How do decaying energy fluctuations lead to the Green–Kubo formula for the thermal conductivity?

QUESTION

I simulate heat flow in crystalline silicon by classical molecular dynamics, at 1000 K in a periodic cube of 6 × 6 × 6 conventional cells. The conductivity is to come from

κ_ab = 1/(V kB T²) ∫₀^∞ ⟨J_a(t) J_b(0)⟩ dt,

where J is the heat current of the whole cube. Fourier's law concerns a temperature that varies in space, yet J is a sum over the whole cube in equilibrium. How does one get from the first to the second, where does the factor 1/(V kB T²) come from, and what does the formula give if the current correlation is exponential?

ANSWER

The plan is to write the decay rate of a long energy wave twice: once from Fourier's law, once from the microscopic conservation of energy. Equating the two gives the formula.

CONVENTIONS

V is the volume, T the temperature and c_V the heat capacity per volume at fixed strain. Angle brackets are canonical equilibrium averages at zero total momentum. A dot is a time derivative, a star a complex conjugate. Indices a, b are Cartesian, and repeated ones are summed in products such as n_a κ_ab n_b. The wave vector is k n, with n a unit vector and k > 0.

Atom i has position r_i, velocity v_i and energy e_i (its kinetic energy plus its share of the potential energy). The Fourier component of the energy density is

e_k(t) = Σ_i e_i E_i, with E_i = exp(−i k n·r_i).

An i in front of k is the imaginary unit; as a subscript it labels an atom.

PREMISES

(P1) The dynamics is classical, stationary and symmetric under time reversal, without a magnetic field. Forces have finite range, shorter than half the cube edge.

(P2) Energy is conserved locally: ė_i = Σ_j w_ij with w_ij = −w_ji, where w_ij is the power passed from atom j to atom i.

(P3) All atoms have the same mass and do not diffuse. The crystal is unstressed, and its stress at fixed strain does not depend on temperature. The zero of energy is chosen so that ⟨e_i⟩ = 0.

(P4) Fourier's law holds for slow, long-wave disturbances, with a symmetric tensor κ_ab (Onsager reciprocity). Spontaneous fluctuations relax on average by the same law (Onsager's regression hypothesis).

(P5) Equilibrium correlations have a finite range in space, and the current correlation is integrable in time. The volume goes to infinity first, then k to zero, then the time to infinity. Current correlations per volume are continuous at k = 0 in this sense.

P3 separates heat from sound. The derivative of the energy density with respect to strain at fixed T is σ − T ∂σ/∂T, with σ the stress, and both terms vanish. A uniform drift carries the enthalpy density, which vanishes too. To linear order, a long-wave energy fluctuation is therefore a temperature fluctuation, δe = c_V δT.

STEP 1: THE DECAY RATE FROM FOURIER'S LAW

Fourier's law gives the heat current density −κ_ab ∂_b T. Inserted into energy conservation, with δT = δe/c_V, it yields

∂δe/∂t = (κ_ab/c_V) ∂_a ∂_b δe.

For a plane wave exp(i k n·r) each derivative brings down a factor i k n_a, so the amplitude decays as exp(−Γ_k t) with

Γ_k = D k², D = n_a κ_ab n_b / c_V. (1)

STEP 2: REGRESSION

Define the equilibrium correlation

C_k(t) = ⟨e_k(t) e_k*(0)⟩.

By P4 its relative decay rate −Ċ_k/C_k settles to Γ_k once the microscopic transients are over. With the order of limits in P5 this reads

lim(t→∞) lim(k→0) [ −Ċ_k(t) / (k² C_k(t)) ] = D. (2)

It remains to find C_k and Ċ_k from the microscopic side.

STEP 3: THE SIZE OF THE FLUCTUATIONS

Start with a body of energy H and partition function Z = ∫ exp(−βH), where β = 1/(kB T). Then ⟨H⟩ = −∂ ln Z/∂β, and one more derivative gives

⟨δH²⟩ = ∂² ln Z/∂β² = −∂⟨H⟩/∂β = kB T² ∂⟨H⟩/∂T.

The last factor is the heat capacity of the body.

Now divide the crystal into blocks of volume v, wide compared with the correlation range and narrow compared with the wavelength. Both are possible as k → 0. Block m sits at R_m and has the energy fluctuation δH_m, so that

C_k(0) = Σ_m Σ_l exp(−i k n·(R_m − R_l)) ⟨δH_m δH_l⟩.

Different blocks are uncorrelated, so the terms with m = l remain, and their phase factor is 1. There are V/v of them, each equal to kB T² c_V v. Hence

lim(k→0) C_k(0)/V = kB T² c_V. (3)

STEP 4: THE MICROSCOPIC CURRENT

Differentiate e_k and use P2:

ė_k = Σ_i Σ_j w_ij E_i − i k Σ_i e_i (n·v_i) E_i.

Because w_ij = −w_ji, the double sum equals ½ Σ_ij w_ij (E_i − E_j). With r_ij = r_i − r_j this difference is E_j [exp(−i k n·r_ij) − 1]. A shift of an atom by a cube edge leaves E_i unchanged for the wave vectors allowed in the cube, so r_ij may be taken to the nearest periodic image. The result has the form of a continuity equation,

ė_k = −i k j_k, (4)

with the current component along n

j_k = Σ_i e_i (n·v_i) E_i + ½ Σ_ij w_ij E_j (i/k) [exp(−i k n·r_ij) − 1].

For k → 0 at fixed r_ij the factor (i/k)[…] tends to n·r_ij. Setting k = 0 in this way gives j_0 = n·J, with

J = Σ_i e_i v_i + ½ Σ_ij r_ij w_ij. (5)

This J is extensive: it is the volume integral of the current density. A different zero of energy, e_i → e_i + ε₀, adds ε₀ Σ_i v_i, which vanishes for equal masses at zero total momentum. The choice of zero in P3 therefore does not affect J.

STEP 5: FROM ENERGY CORRELATION TO CURRENT CORRELATION

Stationarity means that ⟨e_k(t+s) e_k*(s)⟩ does not depend on s. Its derivative with respect to s is zero, so

Ċ_k(t) = ⟨ė_k(t) e_k*(0)⟩ = −⟨e_k(t) ė_k*(0)⟩.

A second derivative with respect to t, followed by (4), gives

C̈_k(t) = −⟨ė_k(t) ė_k*(0)⟩ = −k² G_k(t), G_k(t) = ⟨j_k(t) j_k*(0)⟩. (6)

The factor k² has a plus sign inside the average because (−i k)(+i k) = k².

The energies e_i do not change sign when velocities are reversed. Time reversal then gives C_k(−t) = C_k(t), and so Ċ_k(0) = 0. Integrating (6) from 0 to t yields

−Ċ_k(t) = k² ∫₀^t G_k(s) ds. (7)

A second integration gives

C_k(0) − C_k(t) = k² ∫₀^t (t − s) G_k(s) ds.

By the Schwarz inequality |G_k(s)| ≤ G_k(0), so the right-hand side is at most k² t² G_k(0)/2 in magnitude. Per volume it vanishes for k → 0 at fixed t. In that limit C_k(t)/V may therefore be replaced by C_k(0)/V, which is given by (3).

STEP 6: EQUATING THE TWO RATES

Insert (7) into (2). The factor k² cancels. With (3) in the denominator and G_k → ⟨n·J(s) n·J(0)⟩ in the numerator,

D = 1/(V kB T² c_V) ∫₀^∞ ⟨n·J(t) n·J(0)⟩ dt.

Equation (1) says that D c_V = n_a κ_ab n_b. The heat capacity cancels:

n_a κ_ab n_b = 1/(V kB T²) ∫₀^∞ n_a n_b ⟨J_a(t) J_b(0)⟩ dt. (8)

This answers the question about the prefactor. One factor kB T² c_V comes from the size of the energy fluctuations, and its c_V is removed by the c_V in the diffusion coefficient.

STEP 7: FROM ONE DIRECTION TO THE TENSOR

Equation (8) holds for every n, which fixes the symmetric part of the tensor. The integral on the right has no antisymmetric part: J changes sign under time reversal, the product of two components does not, and therefore

⟨J_a(t) J_b(0)⟩ = ⟨J_a(−t) J_b(0)⟩ = ⟨J_a(0) J_b(t)⟩.

The first equality is time reversal, the second stationarity. Since κ_ab is symmetric by P4, (8) holds component by component:

κ_ab = 1/(V kB T²) ∫₀^∞ ⟨J_a(t) J_b(0)⟩ dt. (9)

Silicon in the diamond structure is cubic. Its point group contains twofold rotations about the cube edges. The one about z changes the sign of κ_xz and κ_yz, the one about x that of κ_xy, so all three vanish. The threefold rotations about the cube diagonals permute x, y and z, so the diagonal elements agree. Thus κ_ab = κ δ_ab, and κ is one third of the trace:

κ = ⅓ · 1/(V kB T²) ∫₀^∞ ⟨J(t)·J(0)⟩ dt. (10)

The same holds for an isotropic solid.

WHY THE ORDER OF LIMITS MATTERS

Let a current along n follow the temperature gradient with an assumed delay τ:

τ ∂j/∂t + j = −D ∂e/∂x,

with x measured along n. Together with the continuity equation this gives

τ C̈_k + Ċ_k + D k² C_k = 0, with Ċ_k(0) = 0.

The solution is

C_k(t)/C_k(0) = [q exp(−p t) − p exp(−q t)]/(q − p),

where p + q = 1/τ and p q = D k²/τ. The smaller rate is

p = [1 − √(1 − 4 D k² τ)]/(2τ),

and p/k² → D for k → 0, as Fourier's law demands. From (7),

∫₀^t G_k(s) ds / C_k(0) = (D/τ) [exp(−p t) − exp(−q t)]/(q − p).

Take k → 0 first: p → 0 and q → 1/τ, and the right-hand side becomes D [1 − exp(−t/τ)]. It then tends to D for t → ∞, in agreement with (9). The current correlation at k = 0 is the time derivative of this expression and is thus proportional to exp(−t/τ). Take t → ∞ first at fixed k > 0, and the right-hand side tends to zero. The time integral of the current correlation at a nonzero wave vector thus vanishes in this model, while the one at k = 0 gives the conductivity. That is why the formula contains the current of the whole cube.

The plot below shows this running integral, divided by D, against t/τ for k → 0 and for three fixed values of D k² τ. At fixed k > 0 it rises and then falls back to zero, and the smaller k is, the longer it stays near the limiting value 1. Only the curve for k → 0 remains there.

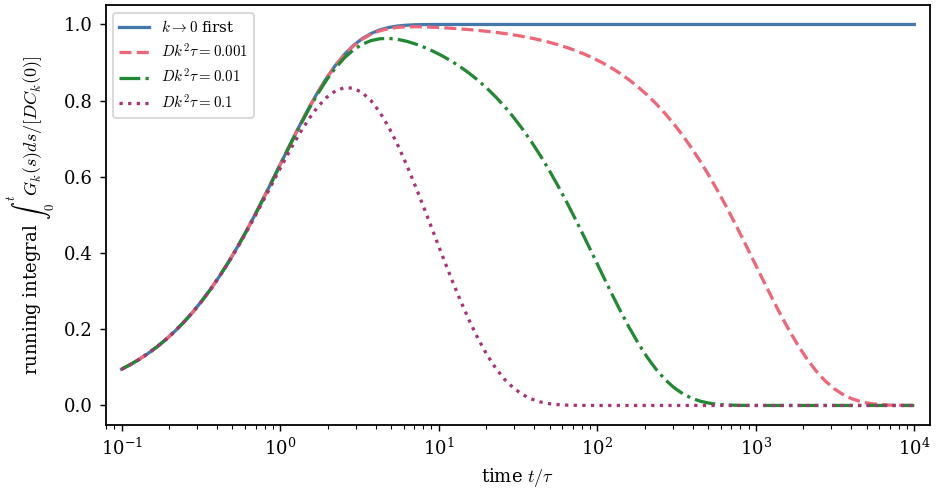

AN INDEPENDENT CHECK OF THE PREFACTOR

Take a classical gas of lattice waves. Mode m has the energy ε_m, the velocity component v_m along x and the common relaxation time τ. A classical harmonic mode has the energy distribution exp(−ε/(kB T)), whose variance is (kB T)². With J_x = Σ_m v_m ε_m and independent modes,

⟨J_x(t) J_x(0)⟩ = (kB T)² Σ_m v_m² exp(−t/τ).

Equation (9) then gives κ = (kB τ/V) Σ_m v_m².

Now impose a small temperature gradient instead. In the steady state, drift balances relaxation:

v_m kB ∂T/∂x = −δε_m/τ.

The current density is Σ_m v_m δε_m/V = −(kB τ/V) Σ_m v_m² ∂T/∂x. The conductivity is the same, so the prefactor is confirmed for this gas without the use of energy waves.

NUMERICAL ILLUSTRATION

For the cube in the question take a model crystal with the diamond structure of silicon, at T = 1000 K. Its inputs are:

cell edge a = 0.55 nm (assumed)
root-mean-square current per component J_rms = 11 eV nm/ps (assumed)
correlation time τ = 5 ps (assumed)

The correlation is taken as ⟨J_a(t) J_b(0)⟩ = δ_ab J_rms² exp(−t/τ) for t ≥ 0. It is also assumed that J_rms²/V and τ have their large-volume values in this cube.

The cube has the edge L = 6a = 3.30 nm and the volume V = 35.9 nm³, and it holds 1728 atoms, 8 per cell. The integral of the exponential is τ, so (9) becomes

κ = J_rms² τ/(V kB T²) = 31.3 W/(m K).

This is the conductivity of the model.

If the integral is stopped at time t, it gives κ [1 − exp(−t/τ)]. The missing fraction falls to f = 0.01 at t = τ ln(1/f) = 23.0 ps.

The same numbers show what would happen if one watched energy waves in this cube instead. Assume the classical harmonic heat capacity, three times kB per atom, so c_V = (8 · 3) kB/a³ = 1.99 J/(cm³ K) and D = κ/c_V = 15.7 mm²/s. Assume also the delayed current law from above. The longest wave has k = 2π/L, for which 4 D k² τ = 1140. This exceeds 1, so p and q are complex: the wave oscillates, with an amplitude that decays at the rate 1/(2τ), and does not follow exp(−D k² t). Real rates require L > 4π √(D τ) = 111 nm. In the model, the cube is too small for its energy waves to show Fourier decay, whereas the current at k = 0 yields κ under the stated large-volume assumption.